## Appendix: Temperature as a dangerous irrelevant variable in a random-field magnet

### A. Model and scaling premises

The model takes its occupation rule from the formula Fe$_{1-x}$Zn$_x$F$_2$. Each magnetic site carries an Ising spin (Fe) with probability $1-x$ and no spin (Zn) with probability $x$, independently of the other sites. The sites form a simple cubic lattice of unit spacing, so $d=3$. With $n_i=1$ or 0 for an occupied or empty site, nearest-neighbour coupling $J>0$ and a uniform field $H$ in energy units,

$$E=J\sum_{\langle ij\rangle}n_in_js_is_j-H\sum_i n_is_i .$$

Let $\epsilon_i=\pm1$ label the two sublattices and put $s_i=\epsilon_i\sigma_i$. Neighbours lie on opposite sublattices, so the coupling becomes ferromagnetic in $\sigma$, while the field term becomes $-H\sum_i\epsilon_in_i\sigma_i$. In a block of $N$ sites, half on each sublattice, the sum $H\sum_i\epsilon_in_i$ has mean zero and variance $H^2Nx(1-x)$. The uniform field thus acts on the staggered order as a random field.

Temperature is held fixed and $H$ is varied. The variable $t\propto H-H_c(T)$ is the relevant scaling field, taken positive on the disordered side, and $u=k_BT/J$ is the irrelevant one. Let $f$ be the singular part of the disorder-averaged $\ln Z$ per site. The scaling premise is a fixed point at zero temperature with

$$f(t,u)=b^{-d}f(b^{y_t}t,\,b^{y_u}u),\qquad \xi(t,u)=b\,\xi(b^{y_t}t,\,b^{y_u}u),\qquad y_t>0,\quad y_u=-\theta<0 .$$

Further irrelevant fields are set to zero.

### B. Corrections and modified hyperscaling

Choosing $b=|t|^{-1/y_t}$ gives

$$f=|t|^{d/y_t}F(w),\qquad w=u|t|^{\Delta},\qquad \Delta=-\frac{y_u}{y_t}=\frac{\theta}{y_t}.$$

If $F$ is smooth at $w=0$ with $F(0)\neq0$, its expansion gives the Wegner factor $1+a_1|t|^\Delta$, with $a_1\propto u$. If instead $F\sim w^{-p}$ as $w\to0$, then

$$f\sim u^{-p}|t|^{(d+py_u)/y_t},\qquad 2-\alpha=\frac{d+py_u}{y_t}.$$

Here $u$ is dangerous: it flows to zero, yet it changes the leading exponent.

For the random-field model, $-k_BT\ln Z$ tends to the ground-state energy as $T\to0$. The product $uf$ therefore tends to minus the singular ground-state energy per site in units of $J$. Taking this limit to be finite and nonzero at fixed $t$ requires $wF(w)\to G_0\neq0$, hence $p=1$ and

$$2-\alpha=\frac{d-\theta}{y_t}.$$

With $wF(w)=G_0+G_1w+\dots$, the first correction is again a Wegner factor:

$$f=\frac{G_0}{u}|t|^{(d-\theta)/y_t}\left(1+\frac{G_1}{G_0}u|t|^\Delta+\dots\right).$$

The same rule covers $\phi^4$ theory above $d=4$. Take the energy density $\tfrac12(\nabla M)^2+\tfrac12tM^2+uM^4$, where $u>0$ now denotes the quartic coupling. Rescaling lengths at fixed gradient coefficient gives $y_t=2$ and $y_u=4-d$. For $t<0$ the uniform saddle point has $M^2=|t|/(4u)$ and contributes $f=t^2/(16u)$. Thus $p=1$ and $2-\alpha=(d+4-d)/2=2$, so $\alpha=0$.

### C. Form suited to inversion

Let the rescaling factor equal the correlation length, $b=\xi$. The rescaled system then has correlation length 1, and its scaling fields are $\tau=t\xi^{y_t}$ and $v=u\xi^{-\theta}$. The condition $\xi(\tau,v)=1$ fixes $\tau$ as a function of $v$. Assume that $\xi(\tau,v)$ is smooth and nonzero at $v=0$. There $\xi\propto\tau^{-1/y_t}$ has a nonzero slope in $\tau$, so $\tau(v)$ is smooth. Smoothness of $wF(w)$ then makes $v\,\xi^df$ a smooth function of $v$.

Consider lengths $\xi_n=r^n\xi_0$ and define $Y_n=\xi_n^3f_n$, the singular $\ln Z$ in one correlation volume. Keeping the leading term and first correction in each quantity gives the model to be fitted:

$$Y_n=AR^n+B,\qquad t_n=Pq^n(1+am^n),$$

$$R=r^\theta,\qquad m=R^{-1},\qquad q=r^{-y_t}.$$

Higher terms are set to zero as a premise of the fit. The amplitude $A$ is proportional to $1/u$, and $B$ is independent of $u$. The number $a$ is the fractional correction to $t$ at $\xi_0$.

### D. Problem

A calculation at $k_BT/J=$ 0.5 yields the values below. They are made for this exercise and rounded as data are.

| $n$ | $\xi_n$ | $t_n$ | $f_n$ |
|---|---:|---:|---:|
| 0 | 4 | 0.3453 | 0.0516 |
| 1 | 8 | 0.1869 | 0.0150 |
| 2 | 16 | 0.1082 | 0.00491 |
| 3 | 32 | 0.0643 | 0.00168 |

The lengths are set without error. Each $f_n$ has a relative standard error $\varepsilon_f=$ 0.5%, and each $t_n$ has $\varepsilon_t=$ 0.3%. All errors are independent. Infer $\theta,A,B,y_t,a,P$ from rows 0 to 2, find their standard errors, and test the result on row 3.

### E. Inversion

**Free energy.** The first three volume-scaled values are $Y_0=$ 3.302, $Y_1=$ 7.680 and $Y_2=$ 20.11. The differences $D_1=Y_1-Y_0$ and $D_2=Y_2-Y_1$ remove $B$. Therefore

$$R=\frac{D_2}{D_1},\qquad \theta=\frac{\ln(D_2/D_1)}{\ln r},\qquad A=\frac{D_1}{R-1},\qquad B=Y_0-A .$$

The data give $R=$ 2.840 and $\theta=$ 1.506.

**Scaling field.** The sequence $t_n$ is a sum of powers of $q$ and $mq$, so it obeys

$$t_{n+2}-(1+m)q\,t_{n+1}+mq^2t_n=0 .$$

At $n=0$ this is a quadratic equation for $q$. With

$$S=\sqrt{(1+m)^2t_1^2-4mt_0t_2},$$

its roots are $[(1+m)t_1\pm S]/(2mt_0)$, equal to 1.475 and 0.6032. The first exceeds 1 and would make $y_t$ negative, against the premise that $t$ is relevant. The second gives

$$y_t=-\frac{\ln q}{\ln r},\qquad a=\frac{qt_0-t_1}{t_1-mqt_0},\qquad P=\frac{t_0}{1+a}.$$

### F. How data errors carry through

The errors are propagated to first order. For the free-energy parameters, let $g=1/(R-1)$. Differentiation gives

$$\ln r\;d\theta=\frac{dY_0}{D_1}-\left(\frac1{D_1}+\frac1{D_2}\right)dY_1+\frac{dY_2}{D_2},$$

$$dA=-g(2+g)\,dY_0+2g(1+g)\,dY_1-g^2\,dY_2,$$

$$dB=(1+g)^2\,dY_0-2g(1+g)\,dY_1+g^2\,dY_2 .$$

Each $dY_n$ has standard deviation $\varepsilon_fY_n$. The variance of a parameter is the sum of its squared coefficients times these variances.

The exponent $y_t$ inherits errors from the $t_n$ and, through $m$, from $\theta$. Differentiating the quadratic equation gives

$$dy_t=-\frac{mq^2\,dt_0-(1+m)q\,dt_1+dt_2}{qS\ln r}+k\,d\theta,\qquad k=\frac{m(qt_0-t_1)}{S}.$$

For the correction amplitude, $q$ and $P$ cancel in the ratio

$$\frac{t_0t_2}{t_1^2}=\frac{(1+a)(1+m^2a)}{(1+ma)^2}.$$

Its logarithmic differential yields

$$da=\Lambda\left(\frac{dt_0}{t_0}-2\frac{dt_1}{t_1}+\frac{dt_2}{t_2}-\ell\,d\theta\right),$$

$$\Lambda=\frac{(1+a)(1+ma)(1+m^2a)}{(1-m)^2(1-ma)},\qquad \ell=\frac{2am(1-m)\ln r}{(1+ma)(1+m^2a)} .$$

The errors of $t_n$ and $\theta$ are independent, so

$$\sigma_a=\Lambda\sqrt{6\varepsilon_t^2+\ell^2\sigma_\theta^2}.$$

The factor $\Lambda$ grows without bound as $m\to1$: a correction whose exponent approaches zero cannot be separated from the leading power. Finally, $dP/P=dt_0/t_0-da/(1+a)$. With $\lambda=\Lambda/(1+a)$ this gives

$$\frac{\sigma_P^2}{P^2}=\varepsilon_t^2\left[(1-\lambda)^2+5\lambda^2\right]+\lambda^2\ell^2\sigma_\theta^2 .$$

For $\alpha=2-(3-\theta)/y_t$, the shared dependence on $\theta$ must be combined before squaring. If $\sigma_{y,t}$ is the part of the $y_t$ error due to the $t_n$,

$$\sigma_\alpha^2=\left[\frac1{y_t}+\frac{(3-\theta)k}{y_t^2}\right]^2\sigma_\theta^2+\left[\frac{3-\theta}{y_t^2}\right]^2\sigma_{y,t}^2 .$$

Likewise, $\Delta=\theta/y_t$ has

$$\sigma_\Delta^2=\left[\frac1{y_t}-\frac{\theta k}{y_t^2}\right]^2\sigma_\theta^2+\left[\frac{\theta}{y_t^2}\right]^2\sigma_{y,t}^2 .$$

### G. Results and test

| Quantity | Estimate | Standard error |
|---|---:|---:|
| $\theta$ | 1.506 | 0.021 |
| $A$ | 2.379 | 0.075 |
| $B$ | 0.923 | 0.081 |
| $y_t$ | 0.729 | 0.013 |
| $a$ | 0.188 | 0.025 |
| $P$ | 0.2905 | 0.0057 |
| $\alpha$ | -0.049 | 0.050 |
| $\Delta$ | 2.065 | 0.045 |

These are parameters of the model. The product $Au=$ 1.190 is minus the leading singular ground-state energy, in units of $J$, in a volume $\xi_0^3$. Its standard error is 0.037.

**Held-back row.** The recurrences predict

$$Y_3=Y_2+RD_2,\qquad t_3=(1+m)qt_2-mq^2t_1 .$$

They give $f_3=$ 0.001691 and $t_3=$ 0.06431. Since $Y_3=Y_2+D_2^2/D_1$,

$$dY_3=R^2\,dY_0-(2R+R^2)\,dY_1+(1+2R)\,dY_2,$$

and the predicted $f_3$ has standard error 2.6 × 10⁻⁵. It differs from the reading by less than the combined standard error of prediction and reading. The predicted $t_3$ agrees with its reading within $\varepsilon_t$.

**Cost of omitting the correction.** Setting $B=0$ and using rows 1 and 2 would give the two-point slope

$$\theta_{12}=\frac{\ln(Y_2/Y_1)}{\ln r}=\theta+\frac1{\ln r}\ln\frac{1+Bm^2/A}{1+Bm/A}.$$

Its value is 1.389, with standard error $\sqrt2\,\varepsilon_f/\ln r=$ 0.010. Because $A$ and $B$ are positive and $m<1$, the shift is negative. Its magnitude exceeds five of these standard errors, so the small statistical error conceals a larger systematic one.

Compared with the fitted $\theta$ (horizontal line), the two-point slope between $\xi$ and $2\xi$ is too small at every length shown, and it approaches $\theta$ only as $\xi$ grows. The curve follows from $Y=A(\xi/\xi_0)^\theta+B$ with $A$, $B$ and $\theta$ held at their estimates, and the points come from neighbouring rows of the data. The first two points lie on the curve by construction, while the third uses the held-back row and falls slightly below it.

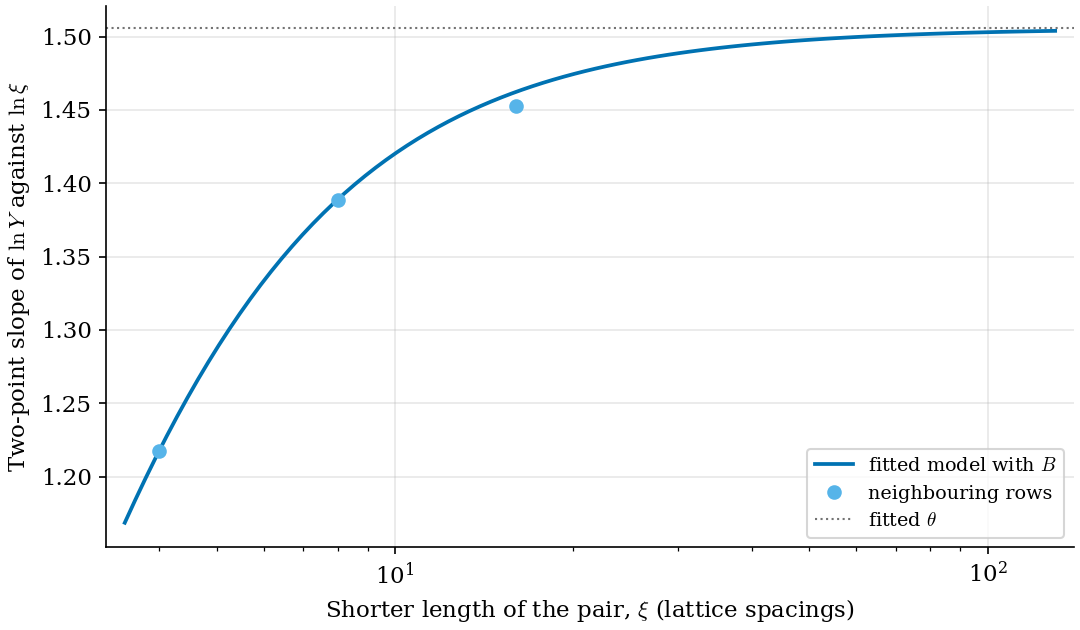

**Cost of omitting the danger.** Setting $u=0$ in the exponent count would give $\alpha=2-3/y_t=$ -2.114. The modified relation gives $\alpha=$ -0.049. The two differ by exactly $\theta/y_t=\Delta$, which exceeds ten of its standard errors. The same $\Delta$ thus sets both the Wegner correction and the shift of the leading free-energy exponent.